## Degenerate carriers in the quasi-ballistic current

Let $Q$ be the magnitude of the mobile charge per area at the top of the source barrier, $W$ the channel width, and $u=qV_D/kT$ with $q>0$. For nondegenerate carriers the current is

$$\frac{I_0}{W}=Qv_TB\,\frac{1-e^{-u}}{1+Be^{-u}},\qquad B=\frac{1-r}{1+r},\qquad v_T=\sqrt{\frac{2kT}{\pi m}} .$$

The assumption examined here is Boltzmann statistics. It is dropped while $Q$ and $r$ are held fixed.

### Where the assumption enters

Take one parabolic subband with isotropic mass $m$, valley degeneracy $g_v$ and two spin states. Energies are measured from the subband edge at the barrier top, and $\eta$ is the source Fermi level on this scale, divided by $kT$. The drain Fermi level is then $\eta-u$.

States moving towards the drain have the source occupancy $f_S$. Scattering is taken as elastic, with $r$ independent of energy and direction and equal from both contacts. States moving towards the source therefore have occupancy $rf_S+(1-r)f_D$.

With $N=g_vmkT/(\pi\hbar^2)$, a half-space of states filled to level $\eta$ holds the density $\tfrac12N F_0(\eta)$. The average of $|v_x|$ over its directions is $2/\pi$ times the speed, so it carries the flux $\tfrac12Nv_TF_{1/2}(\eta)$. Here

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

Adding the densities and subtracting the fluxes gives

$$Q=\frac{qN}{2}\left[(1+r)F_0(\eta)+(1-r)F_0(\eta-u)\right],$$

$$\frac IW=\frac{qNv_T}{2}(1-r)\left[F_{1/2}(\eta)-F_{1/2}(\eta-u)\right].$$

Their ratio is

$$\frac{I}{W}=Qv_TB\,\frac{F_{1/2}(\eta)-F_{1/2}(\eta-u)}{F_0(\eta)+BF_0(\eta-u)} .$$

Boltzmann statistics replaces every $F_j(\eta)$ by $e^\eta$. The unknown $\eta$ then cancels, and $I_0$ follows.

### The first correction

Put $z=e^\eta$ and $y=e^{-u}$. For $z<1$, expanding the Fermi function gives

$$F_0=z-\frac{z^2}{2}+\dots,\qquad F_{1/2}=z-\frac{z^2}{2\sqrt2}+\dots$$

The drain terms have $zy$ in place of $z$. To first order in $z$,

$$\frac{I}{I_0}=1+z\left[\frac{1+By^2}{2(1+By)}-\frac{1+y}{2\sqrt2}\right].$$

Let $\nu=Q/(qN)$. Since $1+B=2/(1+r)$, the charge equation reads $F_0(\eta)+BF_0(\eta-u)=\nu(1+B)$. Its lowest order is $z=\nu(1+B)/(1+By)$, so

$$\boxed{\frac{I}{I_0}=1+\nu\,\frac{1+B}{1+By}\left[\frac{1+By^2}{2(1+By)}-\frac{1+y}{2\sqrt2}\right]+O(\nu^2)}$$

The two limits have opposite signs:

$$\frac{I}{I_0}-1\to\begin{cases}-\dfrac{\sqrt2-1}{2}\,\nu, & V_D\to0,\\ +\dfrac{2-\sqrt2}{4}\,(1+B)\,\nu, & qV_D\gg kT.\end{cases}$$

In saturation the mean injection speed $v_TF_{1/2}/F_0$ rises with filling. At low bias the current follows $dF_{1/2}/d\eta=z-z^2/\sqrt2+\dots$, which falls below $F_0$ at second order.

The bracket vanishes at

$$y_*=\frac{1+B-\sqrt{(1+B)^2-4B(\sqrt2-1)^2}}{2B(\sqrt2-1)} .$$

### Size in a silicon fin model

Consider a fin at 77 K whose single occupied subband forms one sheet, with $W$ equal to the fin height. The assumed parameters are $m/m_e=$ 0.2, $g_v=$ 2, a backscattering mean free path $\lambda=$ 100 nm representing reduced phonon scattering, and a backscattering region of length $l=$ 10 nm, the same at every bias.

In that region the opposing fluxes obey $dF^+/dx=dF^-/dx=-(F^+-F^-)/\lambda$. With no flux returning at $x=l$, this gives $r=l/(\lambda+l)$ and

$$B=\frac{\lambda}{\lambda+2l}=\text{0.833} .$$

For a sheet density $Q/q=$ 2 × 10¹¹ cm⁻², the filling is $\nu=$ 0.180. The table compares the first correction with the full Fermi integrals, solved at the same $Q$.

| $V_D$ (mV) | First correction (%) | Full change (%) |
|---:|---:|---:|
| 1 | -3.60 | -3.50 |
| 20 | 3.51 | 3.38 |
| 100 | 4.84 | 4.90 |

The first correction changes sign at $V_D=$ 9.57 mV. At 100 mV it raises $I/W$ from 16.3 to 17.1 A/m.

The change in current rises from negative to positive with increasing drain bias, then levels off. The curves show $I/I_0-1$ from the first correction and from the full Fermi integrals, with $T=$ 77 K, $Q/q=$ 2 × 10¹¹ cm⁻² and $B=$ 0.833 held fixed. They stay close together over the whole bias range.

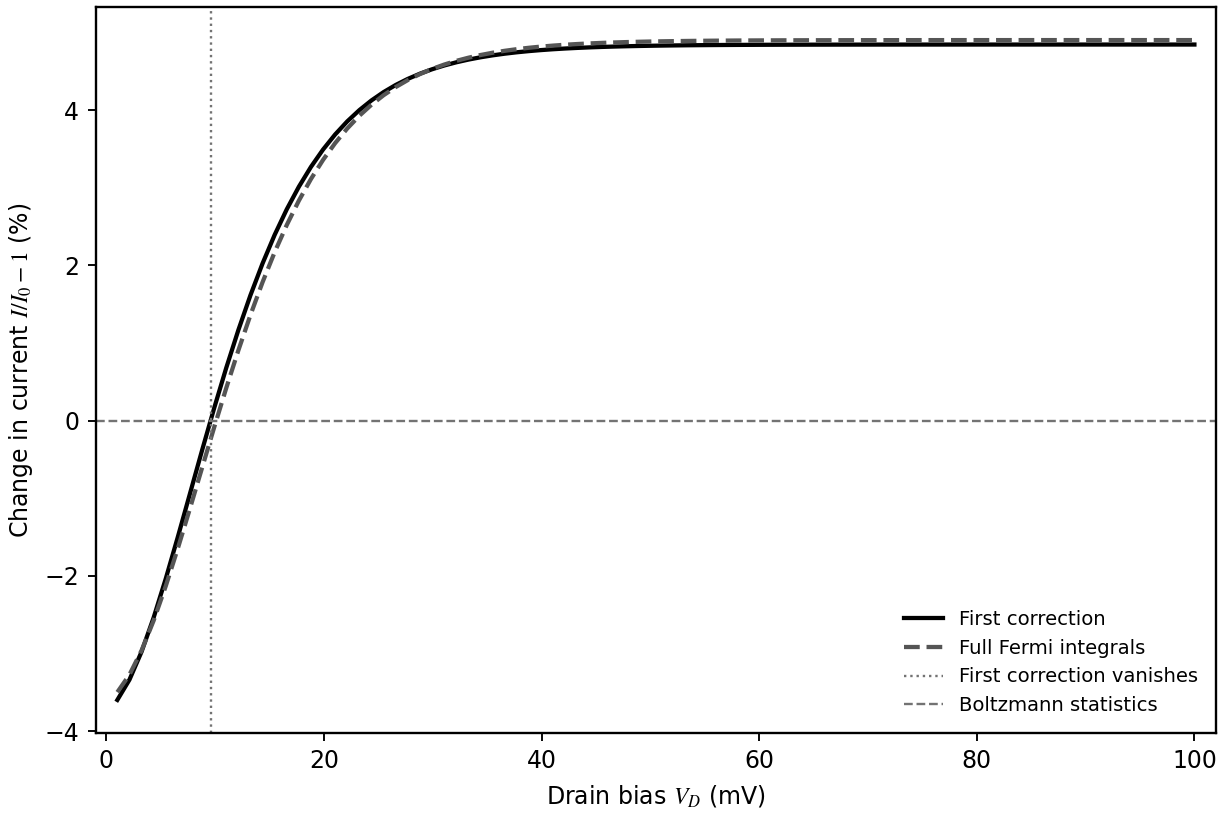

At fixed density, mass and $B$, $\nu$ varies as $1/T$. The saturation correction is therefore 3.90 times its value at 300 K.

At the higher density 5 × 10¹² cm⁻², with the other model parameters unchanged, $z>1$ and the expansion in $z$ no longer applies. The full integrals at 100 mV then give $I/I_0=$ 2.20. In this model, Boltzmann statistics underestimates the current at that charge and bias by more than a factor of two.